## Terminal effect on a disk wafer with Tafel kinetics

**Lecturer:** A wafer of diameter 150 mm carries a nickel seed of thickness $t$ = 40 nm, contacted around its whole rim. Its whole face is plated at a mean current density $i_\mathrm{avg}$ = 10 mA/cm². We model the seed as a uniform sheet of assumed resistivity $\rho$ = 100 Ω·nm, the electrolyte as an equipotential, and the reaction by the Tafel law

$$i=i_0\,e^{\eta/b},$$

with an assumed $b$ = 50 mV. For this model, at the start of plating, find:

(a) the radial distribution of the current density;

(b) its values at the centre and the edge, and the voltage between those points;

(c) the mean current density, or else the seed thickness, that brings the edge-to-centre ratio down to 1.2.

**Student:** Is $b$ per decade? And you haven't given me $i_0$.

**Lecturer:** It is per factor of $e$; the slope per decade is $b\ln 10$ = 115 mV. The current density $i$ and the overpotential $\eta$ count positive for deposition. We take $i_0$, $b$ and the equilibrium potential to be the same everywhere, with no reverse reaction and no mass-transport limit. You will see $i_0$ drop out.

### (a) The distribution

**Lecturer:** Call the wafer radius $R$ and the sheet resistance $R_s=\rho/t$, and take the seed potential to depend on the radius $r$ alone. The current $I(r)$ collected inside $r$ flows outward through a circle of length $2\pi r$. The seed potential therefore falls toward the rim, and $\eta$ rises by the same amount. Charge conservation and Ohm's law give

$$\frac{dI}{dr}=2\pi r\,i,\qquad \frac{d\eta}{dr}=\frac{R_s I}{2\pi r}.$$

**Student:** Then why not put $I=\pi r^2 i_\mathrm{avg}$, integrate to a drop of $i_\mathrm{avg}R_sR^2/4$, and insert that in the Tafel law?

**Lecturer:** Because you would be using a uniform current to calculate a nonuniform one. Keep that estimate for comparison, and solve the equations together. Define

$$s=\frac{r^2}{R^2},\qquad J(s)=\frac{I}{\pi R^2 i_\mathrm{avg}},\qquad \Lambda=\frac{i_\mathrm{avg}R_sR^2}{8b}.$$

Then $J(0)=0$ and $J(1)=1$. With a prime for $d/ds$, charge conservation reads $J'=i/i_\mathrm{avg}$, and Ohm's law reads $\eta'=2b\Lambda J/s$. The Tafel law gives $\eta'=b\,i'/i=bJ''/J'$, which is free of $i_0$. Equating the two,

$$sJ''=2\Lambda JJ'.$$

**Student:** That is nonlinear. If you guess a solution, how do I know there isn't another?

**Lecturer:** We can integrate it directly. The left side is $(sJ'-J)'$ and the right side is $(\Lambda J^2)'$. At the centre $J$ vanishes and $J'$ is finite, so the integration constant is zero:

$$sJ'-J=\Lambda J^2.$$

Since $i$ is positive, $J>0$ for $s>0$. Dividing by $-J^2$ gives $(s/J)'=-\Lambda$, and $J(1)=1$ fixes the remaining constant:

$$J=\frac{s}{1+\Lambda-\Lambda s}.$$

Each step was forced, so this solution is unique under our premises. Differentiating it answers (a):

$$\boxed{\frac{i(r)}{i_\mathrm{avg}}=\frac{1+\Lambda}{\left(1+\Lambda-\Lambda r^2/R^2\right)^2}}$$

Setting $r=0$ and $r=R$,

$$\frac{i_\mathrm{centre}}{i_\mathrm{avg}}=\frac{1}{1+\Lambda},\qquad \frac{i_\mathrm{edge}}{i_\mathrm{avg}}=1+\Lambda,\qquad \frac{i_\mathrm{edge}}{i_\mathrm{centre}}=(1+\Lambda)^2.$$

**Student:** Surely a faster reaction must change something.

**Lecturer:** It changes $\eta=b\ln(i/i_0)$. At fixed total current, raising $i_0$ lowers $\eta$ by the same amount at every radius and leaves the distribution as it was.

### (b) The numbers

**Student:** The sheet resistance is $R_s$ = (100 Ω·nm)/(40 nm) = 2.50 Ω per square. In SI units, then,

$\Lambda$ = (100 A/m²)(2.50 Ω)(0.0750 m)² / (8 × 0.0500 V) = 3.52,

which is a pure number because A·Ω = V. That gives

- $i_\mathrm{centre}$ = (10 mA/cm²)/4.52 = 2.21 mA/cm²,
- $i_\mathrm{edge}$ = (10 mA/cm²) × 4.52 = 45.2 mA/cm²,

and an edge-to-centre ratio of 20.4.

**Lecturer:** The Tafel law turns that ratio into the voltage between centre and edge:

$$\Delta\eta=b\ln\frac{i_\mathrm{edge}}{i_\mathrm{centre}}=2b\ln(1+\Lambda),$$

which is 151 mV.

**Student:** My estimate was $i_\mathrm{avg}R_sR^2/4=2b\Lambda$, or 352 mV. It predicts a ratio $e^{2\Lambda}$ of 1130. Why is it so much larger?

**Lecturer:** You used $J=s$, whereas the solution has $J<s$ throughout $0<s<1$. The inner half of the area, for example, collects the fraction $J(1/2)=1/(2+\Lambda)$ of the current, here 18.1 %. Less current crosses each interior circle than you supposed, so the drop is smaller. The two drops agree to first order in $\Lambda$, since $\ln(1+\Lambda)=\Lambda-\Lambda^2/2+\dots$

### (c) Meeting the target

**Lecturer:** A ratio no greater than $q$ requires $\Lambda\le\Lambda_q=\sqrt q-1$. For $q$ = 1.2, $\Lambda_q$ = 0.0954.

**Student:** And $\Lambda$ is proportional to $i_\mathrm{avg}/t$. Keeping the 40 nm seed, I need

$i_\mathrm{avg}\le 8b\Lambda_q/(R_sR^2)$ = 0.271 mA/cm².

Keeping 10 mA/cm² instead, I need

$t\ge i_\mathrm{avg}\rho R^2/(8b\Lambda_q)$ = 1470 nm.

**Lecturer:** Both change $i_\mathrm{avg}/t$ by the same factor. To meet the target in this model, $i_\mathrm{avg}/t$ must fall by a factor of at least $\Lambda/\Lambda_q$ = 36.8.

The seed thickness $t$ is varied in the plot, which shows the edge-to-centre ratio for the same wafer at $i_\mathrm{avg}$ = 10 mA/cm², with $\rho$ and $b$ held fixed. The full solution $(1+\Lambda)^2$ falls from 20.4 at our 40 nm seed to the target of 1.2 only at 1470 nm. Your uniform-current estimate $e^{2\Lambda}$ lies far above it for thin seeds, but the two curves merge for thick ones, where $\Lambda$ is small.

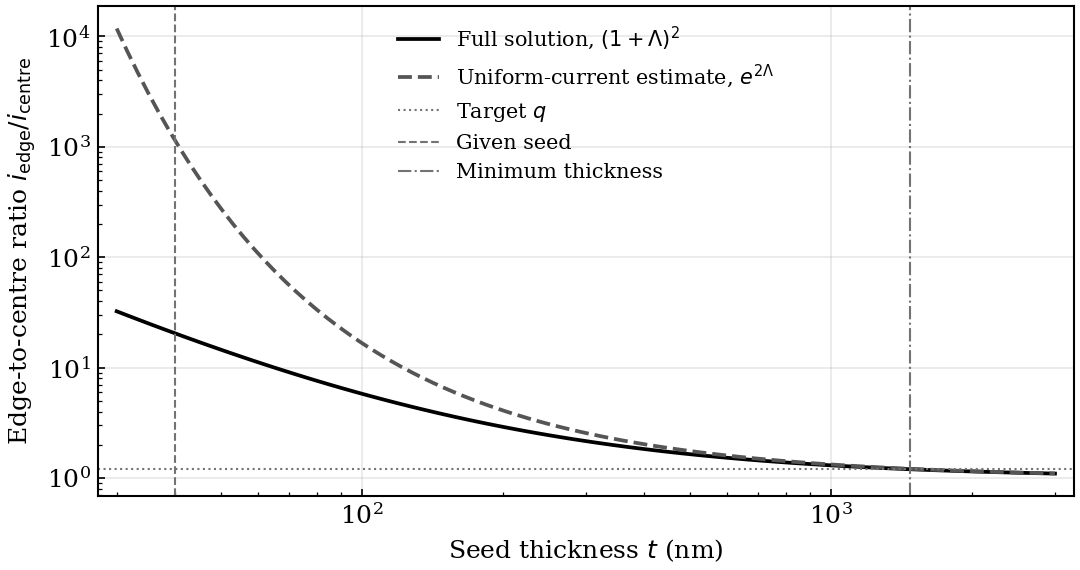

